# Office hours: how a trimmed resist line responds to temperature

**Lecturer:** Here is the exercise. Oxygen atoms trim a resist line from an initial width $w_0$ = 60 nm and height of 80 nm. The reference recipe runs at wafer temperature $T$ = 300 K for $t$ = 20 s. It removes $u$ = 10 nm from each side and $d$ = 25 nm from the top. The model assumes Arrhenius energies $E_l$ = 0.20 eV for the side faces and $E_v$ = 0.08 eV for the top. Predict the sign and size of the width change in each case:

- **(a)** The whole wafer runs 2 K warmer, at fixed time.
- **(b)** The whole wafer runs 2 K warmer, but the run stops when the top has lost $d$.
- **(c)** The edge alone is 2 K warmer, and the run stops when the centre has lost $d$.
- **(d)** The O-atom density is halved. How does the response to 2 K change under each stopping rule?
- **(e)** The set point is raised to 330 K at unchanged time. How does the response to 2 K change?

**Student:** Before I predict anything, what is being held constant?

**Lecturer:** The side faces stay vertical and plane, and both rates are constant during a run. Both are proportional to the O-atom density $n$ at the resist, which doesn't change with wafer temperature:

$$r_l=A_l\,n\,e^{-E_l/k_BT},\qquad r_v=A_v\,n\,e^{-E_v/k_BT}.$$

The prefactors $A_l$ and $A_v$ are independent of temperature. The final width is $w=w_0-2u$ with $u=r_lt$, and a negative change means a narrower line.

## (a) Warmer wafer, fixed time

**Student:** Warmer means faster side etching, so the line gets narrower. But the top etches faster too. Shouldn't $E_v$ matter?

**Lecturer:** Removing the top lowers the line. With vertical sides, that leaves its width alone. At fixed time, the temperature enters the width through $r_l$, and $d\ln r_l/dT=E_l/(k_BT^2)$. Hence

$$\left(\frac{dw}{dT}\right)_t=-\frac{2u\,E_l}{k_BT^2}.$$

**Student:** That gives −0.516 nm/K. For 2 K, the first-order change is −1.03 nm.

## (b) Warmer wafer, fixed loss from the top

**Student:** Now the stopping rule corrects for the faster etch, so the width shouldn't change at all.

**Lecturer:** What does the rule correct for?

**Student:** The top rate. The run ends sooner because $r_v$ has gone up.

**Lecturer:** And the side rate has gone up by a different factor. Put $t=d/r_v$ into the undercut:

$$u=d\,\frac{r_l}{r_v}=d\,\frac{A_l}{A_v}\,e^{-(E_l-E_v)/k_BT}.$$

Differentiating at constant $d$ gives

$$\left(\frac{dw}{dT}\right)_d=-\frac{2u\,(E_l-E_v)}{k_BT^2}.$$

**Student:** So the shorter time cancels part of the effect. Here $E_l>E_v$, and the line still narrows. The response is 0.600 times that in (a).

**Lecturer:** Yes. Your full cancellation requires $E_l=E_v$. If $E_v$ exceeded $E_l$, the time would shorten by more than the side rate rises, and a warmer wafer would leave a wider line.

How far the shorter time cancels the faster side etch can be seen by plotting the final width against wafer temperature for three values of $E_v$, with the fixed-time run for comparison. All runs have $E_l$ = 0.20 eV and the same undercut and top loss as the reference recipe at 300 K. With a fixed top loss, the line narrows less than at fixed time when $E_v$ is 0.08 eV, keeps its width when $E_v=E_l$, and widens when $E_v$ is 0.32 eV.

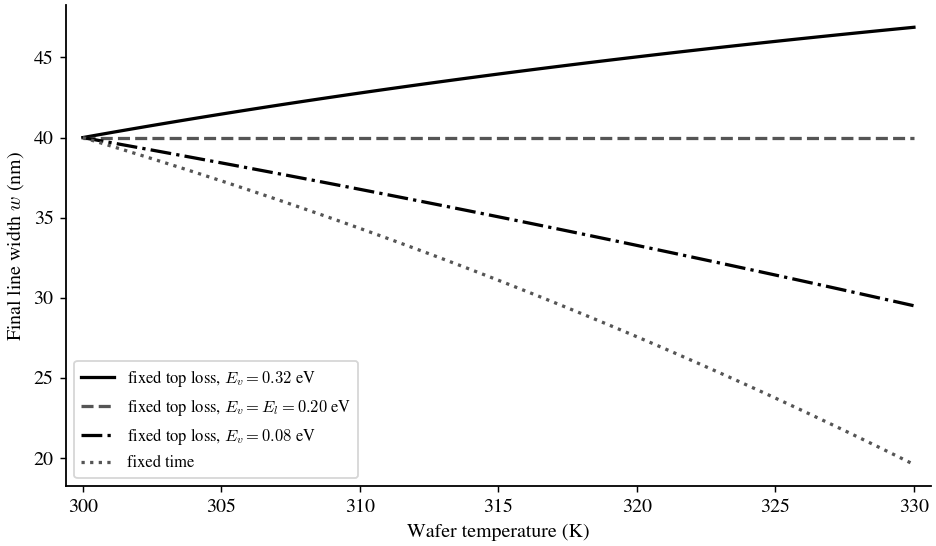

**Student:** With our energies, the slope is −0.309 nm/K, and the change is −0.619 nm.

## (c) Warmer edge, stop set by the centre

**Student:** This is another fixed-depth stop, so I use the formula from (b).

**Lecturer:** Which place on the wafer stops at fixed depth?

**Student:** The centre. But the edge is on the same wafer.

**Lecturer:** That is why the edge must share the centre's time. The centre is still at $T$, so its stopping time is $d/r_v(T)$, as in the reference run. If the edge is at $T_e$, its undercut is

$$u_e=r_l(T_e)\,\frac{d}{r_v(T)}.$$

Vary $T_e$ while $T$ stays put. The denominator doesn't move.

**Student:** Then $E_v$ drops out, and the edge follows the fixed-time formula. The edge line is narrower than the centre line, with a first-order difference of −1.03 nm.

**Lecturer:** So the stop reduces the shift from run to run in (b), but it doesn't reduce this difference across the wafer.

## (d) Half the O-atom density

**Student:** Half the atoms, half the etching, half the sensitivity. The stopping rule can't matter.

**Lecturer:** Test that against the two expressions for $u$.

**Student:** At fixed time, $u=r_lt$ is proportional to $n$. It halves, and so does the response: −0.516 nm for 2 K. At fixed loss from the top... $n$ cancels in $r_l/r_v$.

**Lecturer:** What happens to the time?

**Student:** It doubles, to 40 s at the reference temperature. The sides get half the rate for twice the time, so $u$ is unchanged. The response stays at −0.619 nm.

## (e) Hotter set point

**Student:** There's $T^2$ in the denominator. A hotter set point must make the width less sensitive.

**Lecturer:** You have held $u$ constant. The exercise holds the time constant.

**Student:** Then $u$ grows with temperature, and the two effects compete.

**Lecturer:** Settle the competition before calculating. At fixed time, the magnitude $S$ of the slope is proportional to $e^{-E_l/k_BT}/T^2$, so

$$\frac{d\ln S}{dT}=\frac{E_l}{k_BT^2}-\frac{2}{T}=\frac{E_l-2k_BT}{k_BT^2}.$$

**Student:** At 330 K, $2k_BT$ is 0.0569 eV, which is below $E_l$. It is smaller still at lower temperatures, so $S$ rises all the way from 300 K to 330 K. The hotter recipe is more sensitive.

**Lecturer:** Now the size.

**Student:** The undercut grows to 20.2 nm per side. The response to another 2 K becomes −1.72 nm, or 1.67 times that in (a).

**Lecturer:** Your first answer belongs to a different change: raise the set point and also shorten the time to 9.90 s, which restores the original $u$. Then the $1/T^2$ factor acts alone, and the response falls to −0.852 nm.

## Checking the predictions

**Student:** All these sizes come from a slope multiplied by 2 K. The rates are exponential. Why should I trust a straight line?

**Lecturer:** Calculate the widths from the rates at both temperatures and subtract. The last column does that without linearising.

| Case | Slope times temperature step (nm) | Difference from full rates (nm) |
|---|---:|---:|
| (a) Warmer wafer, fixed time | −1.03 | −1.05 |
| (b) Warmer wafer, fixed top loss | −0.619 | −0.624 |
| (c) Edge minus centre | −1.03 | −1.05 |
| (d) Half density, fixed time | −0.516 | −0.526 |
| (d) Half density, fixed top loss | −0.619 | −0.624 |
| (e) Hotter set point, fixed time | −1.72 | −1.75 |
| (e) Hotter set point, time reset | −0.852 | −0.866 |

**Student:** The signs agree in every row, and the sizes are close. So I should first ask what sets the time at the place where I measure the width.

**Lecturer:** Yes. If that time doesn't respond to the local temperature change, use $E_l$. If it adjusts to keep the local top loss fixed, use $E_l-E_v$. Then find out whether the change has also altered $u$ or $T$.